\section*{Ham's law for Sb precipitation in laser-annealed Si: limits and scaling}

\subsection*{Premises and reduced equation}

I start from Sb fully and uniformly dissolved at concentration $C_0$, above the solubility $C_s$ at the anneal temperature. The unit volume holds $N$ spherical nuclei. I keep $N$, the diffusivity $D$ and $C_s$ constant, and take $C_s$ to be independent of the radius $r$. There is no other sink, and $r(0)=0$ until I relax this below. A precipitate holds $C_p\gg C_0$ Sb atoms per volume and fills a small part of the crystal. $C(t)$ is the mean dissolved concentration.

In the quasi-steady limit the concentration around one sphere obeys Laplace's equation, with $C_s$ at $\rho=r$ and $C$ far away:
\begin{equation}
c(\rho)=C-(C-C_s)\frac{r}{\rho}.
\end{equation}
The sphere therefore collects $4\pi r^2D\,c'(r)=4\pi Dr(C-C_s)$ atoms per time. Summing over $N$ spheres and counting atoms gives
\begin{equation}
\frac{dC}{dt}=-4\pi NDr(C-C_s),\qquad \frac{4\pi}{3}Nr^3C_p=C_0-C .
\end{equation}

I write $\Delta=C_0-C_s$ and $\phi=\Delta/C_p$. Growth stops at $C=C_s$, which fixes the final radius, and I use it to define a time:
\begin{equation}
r_f=\left(\frac{3\phi}{4\pi N}\right)^{1/3},\qquad \frac1\tau=4\pi NDr_f=\frac{3D\phi}{r_f^2}.
\end{equation}
With $u=r/r_f$, $\theta=t/\tau$ and the precipitated fraction $X=(C_0-C)/\Delta=u^3$, the two balances become
\begin{equation}
\frac{dX}{d\theta}=X^{1/3}(1-X),\qquad \theta=3\int_0^u\frac{v\,dv}{1-v^3}. \label{ode}
\end{equation}
I select the growing solution, since $X=0$ also solves the differential equation. Partial fractions give
\begin{equation}
\theta=\frac12\ln\frac{1+u+u^2}{(1-u)^2}-\sqrt3\left[\arctan\frac{2u+1}{\sqrt3}-\frac{\pi}{6}\right]. \label{closed}
\end{equation}

\subsection*{What dimensional analysis gives}

The inputs are $t$, $D$, $N$, $\Delta$ and $C_p$. I count length, time and amount of Sb as independent dimensions. Five quantities and three dimensions leave two groups, $DN^{2/3}t$ and $\phi$. Dimensions alone thus allow any function $X(DN^{2/3}t,\phi)$. The rate equation merges the two groups into one:
\begin{equation}
\theta=3^{1/3}(4\pi)^{2/3}\,\phi^{1/3}N^{2/3}Dt .
\end{equation}
So $\tau\propto D^{-1}N^{-2/3}\Delta^{-1/3}C_p^{1/3}$. Eight times as many nuclei halve $r_f$ and shorten $\tau$ fourfold.

\subsection*{Short times}

For small $u$ I expand the integrand in (\ref{ode}):
\begin{equation}
\theta=\frac32u^2+\frac35u^5+\dots
\end{equation}
With $s=2\theta/3$ this inverts to $u^2=s-\frac25s^{5/2}+\dots$, hence
\begin{equation}
X=s^{3/2}-\frac35s^3+\dots,\qquad r^2=\frac{2D\Delta}{C_p}\,t\left(1-\frac25s^{3/2}+\dots\right). \label{early}
\end{equation}
The leading radius does not contain $N$: each sphere grows as if alone. The correction is the loss of supersaturation to all the spheres together.

\subsection*{Long times}

Let $y=1-X$ be the unprecipitated fraction of the excess. I subtract $-\ln y=3\int_0^u v^2dv/(1-v^3)$ from $\theta$ and let $u\to1$:
\begin{equation}
\ln A=\lim_{u\to1}(\theta+\ln y)=\int_0^1\frac{3v\,dv}{1+v+v^2},\qquad A=3\sqrt3\,e^{-\pi\sqrt3/6}.
\end{equation}
Numerically $A=2.098$. For the next term I write $-d\theta/dy=y^{-1}(1-y)^{-1/3}=1/y+1/3+\dots$, so that $\theta=\ln A-\ln y-y/3+\dots$ and
\begin{equation}
1-X=a-\frac{a^2}{3}+\dots,\qquad a=Ae^{-t/\tau}. \label{late}
\end{equation}
The exponential tail thus extrapolates back to $A$ at $t=0$, above the true starting value 1. This offset records the slower capture while the spheres were small.

\subsection*{Where the crossover lies}

I use three markers.

\begin{itemize}
\item The leading early law reaches $X=1$ at $s=1$, which defines $t_\times=\frac32\tau=r_f^2/(2D\phi)$.
\item The rate $X^{1/3}(1-X)$ is largest where $1-X=3X$, that is at $X=\frac14$. Equation (\ref{closed}) puts this at $t=0.666\,\tau$. Before it the growing radius wins, after it the falling supersaturation.
\item Half of the excess has precipitated at $t=1.23\,\tau$.
\end{itemize}

A tolerance $\delta$ on the relative leading corrections in (\ref{early}) and (\ref{late}) gives the edges of the transition:
\begin{equation}
\theta_e=\frac32\left(\frac{5\delta}{3}\right)^{2/3},\qquad \theta_l=\ln\frac{A}{3\delta}.
\end{equation}
For $\delta=0.1$ they are $\theta_e=0.454$ and $\theta_l=1.94$.

The precipitated fraction $X$ is plotted against $t/\tau$ for spheres that start at $r(0)=0$, from the full solution (\ref{closed}) and from the two-term limits (\ref{early}) and (\ref{late}); the vertical lines mark $\theta_e$ and $\theta_l$ for $\delta=0.1$. The early form follows the full solution up to about $\theta_e$, then drops below it and turns over. The late form starts too high and has merged with the full solution by $\theta_l$.

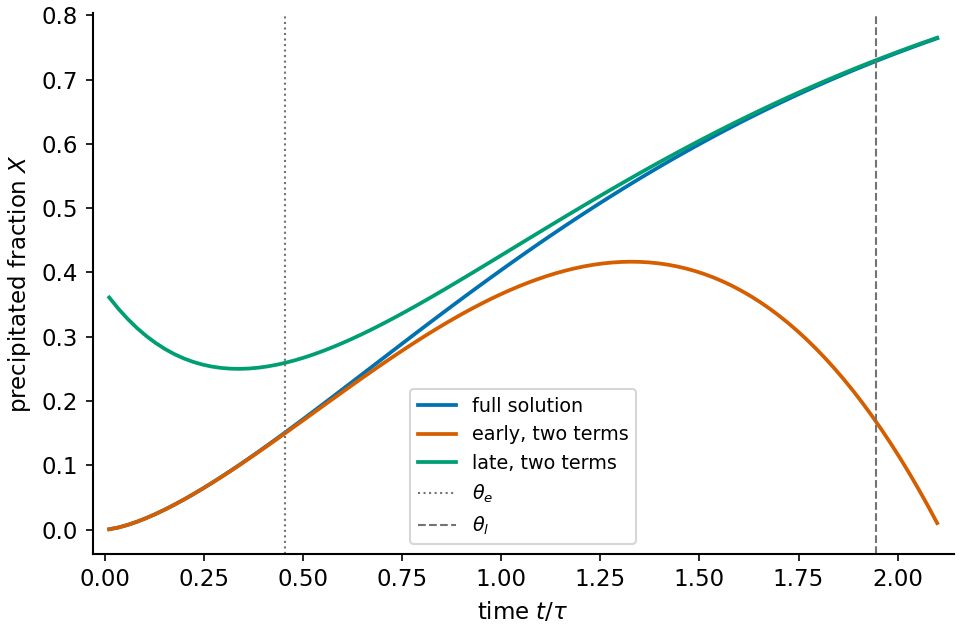

\subsection*{Each parameter in turn}

I fix all inputs but one, $p$, for which $\theta\propto p^m$. Since $s=1$ marks the crossover, $s=(p/p_\times)^m$, and
\begin{equation}
X=\left(\frac{p}{p_\times}\right)^{3m/2}\left[1-\frac35\left(\frac{p}{p_\times}\right)^{3m/2}+\dots\right],\qquad
\frac{p_\times}{p}=\left(\frac{3\tau}{2t}\right)^{1/m},
\end{equation}
on the early side. The late side is (\ref{late}) with $a=A\exp[-\frac32(p/p_\times)^m]$. For $m>0$ the early side is small $p$; for $C_p$ it is large $p$. The last column is evaluated for the model below at $t=12$ h.

\begin{center}
\begin{tabular}{lccc}
$p$ & $m$ & early $X\propto$ & $p_\times/p$ \\ \hline
$t$ & $1$ & $t^{3/2}$ & 1.49 \\
$D$ & $1$ & $D^{3/2}$ & 1.49 \\
$N$ & $2/3$ & $N$ & 1.82 \\
$\Delta$ & $1/3$ & $\Delta^{1/2}$ & 3.31 \\
$C_p$ & $-1/3$ & $C_p^{-1/2}$ & 0.302
\end{tabular}
\end{center}

The precipitated concentration is $\Delta X$. It grows as $\Delta^{3/2}$ on the early side and approaches $\Delta$ on the late side. When I move $\Delta$ or $C_p$, the premise $\phi\ll1$ has to survive the move.

\subsection*{A nucleus of finite size}

If the spheres start at $r_0\ll r_f$, then for $X\ll1$ the growth law integrates to $r^2=r_0^2+2D\phi t$. With $u_0=r_0/r_f$,
\begin{equation}
X=(u_0^2+s)^{3/2}-u_0^3=
\begin{cases}
u_0\theta+\dfrac{\theta^2}{6u_0}+\dots, & s\ll u_0^2,\\
s^{3/2}\left(1+\dfrac{3u_0^2}{2s}+\dots\right), & u_0^2\ll s\ll1 .
\end{cases}
\end{equation}
The first line is linear in time, because the capture radius has not yet changed. The crossover $s=u_0^2$ lies at $t_0=r_0^2/(2D\phi)$. The $t^{3/2}$ law therefore occupies the window $t_0\ll t\ll t_\times$, whose width is $t_\times/t_0=(r_f/r_0)^2$.

\subsection*{Leading corrections in $\phi$}

Here I drop the quasi-steady assumption. I give each sphere a spherical cell of radius $R=(3/4\pi N)^{1/3}$ with no flux through its surface, and assume no volume change on precipitation. The moving interface then contains $C_p-C_s$, so the small parameter is $\psi=\Delta/(C_p-C_s)=\phi/(1-C_s/C_p)$. Diffusion spans the cell when $Dt\sim R^2$, which is $\theta\sim3\phi^{1/3}$.

\emph{Before that time} the sphere is isolated. I set $r=2\lambda\sqrt{Dt}$ and $\eta=\rho/(2\sqrt{Dt})$. The diffusion equation gives $dc/d\eta\propto e^{-\eta^2}/\eta^2$, and the interface balance $(C_p-C_s)\,dr/dt=D\,\partial c/\partial\rho$ fixes the prefactor:
\begin{equation}
\psi=2\lambda^3e^{\lambda^2}\int_\lambda^\infty\frac{e^{-\eta^2}}{\eta^2}d\eta
=2\lambda^2\left[1-\sqrt\pi\,\lambda e^{\lambda^2}\mathrm{erfc}\,\lambda\right].
\end{equation}
For small $\psi$,
\begin{equation}
r^2=2\psi Dt\left(1+\sqrt{\frac{\pi\psi}{2}}+\dots\right).
\end{equation}
Growth is faster because the gradient has not yet relaxed to its steady value.

\emph{At late times} the radius stands at $\epsilon R$ with $\epsilon=\psi^{1/3}$, by the atom balance of the cell. The slowest mode is $c-C_s\propto\rho^{-1}\sin[k(\rho-\epsilon R)]\,e^{-\kappa t}$ with $\kappa=Dk^2$. Zero flux at $R$ requires, with $x=kR$,
\begin{equation}
\tan[x(1-\epsilon)]=x\quad\Rightarrow\quad \epsilon=1-\frac{\arctan x}{x}=\frac{x^2}{3}-\frac{x^4}{5}+\dots
\end{equation}
Inversion gives
\begin{equation}
\kappa=\frac{3D\epsilon}{R^2}\left(1+\frac95\epsilon+\dots\right).
\end{equation}
The prefactor is Ham's $1/\tau$ when $C_s\ll C_p$. The correction falls as the cube root of $\psi$, so it is the slower of the two to vanish.

\subsection*{Numbers for Sb in Si}

The anneal is at $800\,^\circ$C, with $C_0=0.1\ \mathrm{nm^{-3}}$ of dissolved Sb ($1\ \mathrm{nm^{-3}}=10^{21}\ \mathrm{cm^{-3}}$). The other inputs are assumed model parameters: $C_s=0.02\ \mathrm{nm^{-3}}$, $C_p=30\ \mathrm{nm^{-3}}$, $D=0.01\ \mathrm{nm^2/s}$, $N=0.0001\ \mathrm{nm^{-3}}$ and, for the finite nucleus, $r_0=0.5$ nm. All results below belong to this model.

I obtain $\phi=0.267\,\%$, $r_f=1.85$ nm, $R=13.4$ nm, $\tau=11.9$ h and $t_\times=17.9$ h. The fastest precipitation comes at 7.95 h. The table compares the full solution (\ref{closed}) for $r_0=0$ with the two-term limits (\ref{early}) and (\ref{late}).

\begin{center}
\begin{tabular}{cccccc}
$t$ (h) & $t/\tau$ & $r$ (nm) & $X$ (\%) & early (\%) & late (\%) \\ \hline
1.0 & 0.0838 & 0.437 & 1.31 & 1.31 & --- \\
12 & 1.01 & 1.37 & 40.7 & 36.8 & 42.9 \\
48 & 4.02 & 1.83 & 96.3 & --- & 96.3
\end{tabular}
\end{center}

The assumed nucleus moves the lower edge of the $t^{3/2}$ window to $t_0=1.30$ h, and $t_\times/t_0=13.7$.

For the corrections in $\phi$, the cell is crossed by diffusion at $R^2/D=4.96$ h. In the isolated stage the full similarity solution multiplies $r^2=2\psi Dt$ by 1.069; the leading correction gives 1.065. In the tail the cell mode gives $\kappa\tau=1.312$, against 1.250 from the leading correction. The decay time of the remaining excess is then $1/\kappa=9.09$ h in place of $\tau$.